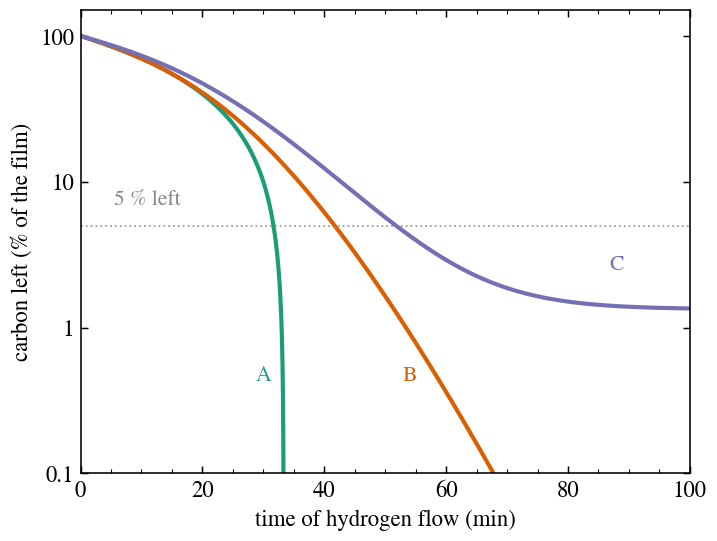

Three models of atomic hydrogen removing a 2 nm carbon film from a mirror, at constant flux and yield. A: carbon covers everything until the end. B: random hits on independent atom-wide columns, without surface diffusion. C: as B, with carbon atoms returning at 11 % of the full-coverage removal rate.

**1. Which rate law makes A plunge?**

A constant rate. The fraction left is $1-t/t_0$, whose logarithm diverges at $t_0$; read $t_0$ at the plunge.

**2. How many atomic layers does B imply?**

At $t_0$, B still holds about 13 %. Poisson scatter in the hits leaves a fraction $1/\sqrt{2\pi h}$ of $h$ layers, so $h\approx1/(2\pi\cdot0.13^2)\approx9$.

**3. Along the dotted line, which costs more time: scatter (A to B) or returning carbon (B to C)?**

The gaps are nearly equal. Under full coverage, return would delay A by only about 4 min. It costs B more than twice that, because hits on bare columns are wasted while carbon lands everywhere.

**4. How much of the mirror is covered on C's plateau?**

Only hits on covered columns remove carbon, so balance requires 11 % coverage. The plateau, near 1.4 % of nine layers, is 0.13 atoms per column: the covered columns average little more than one atom.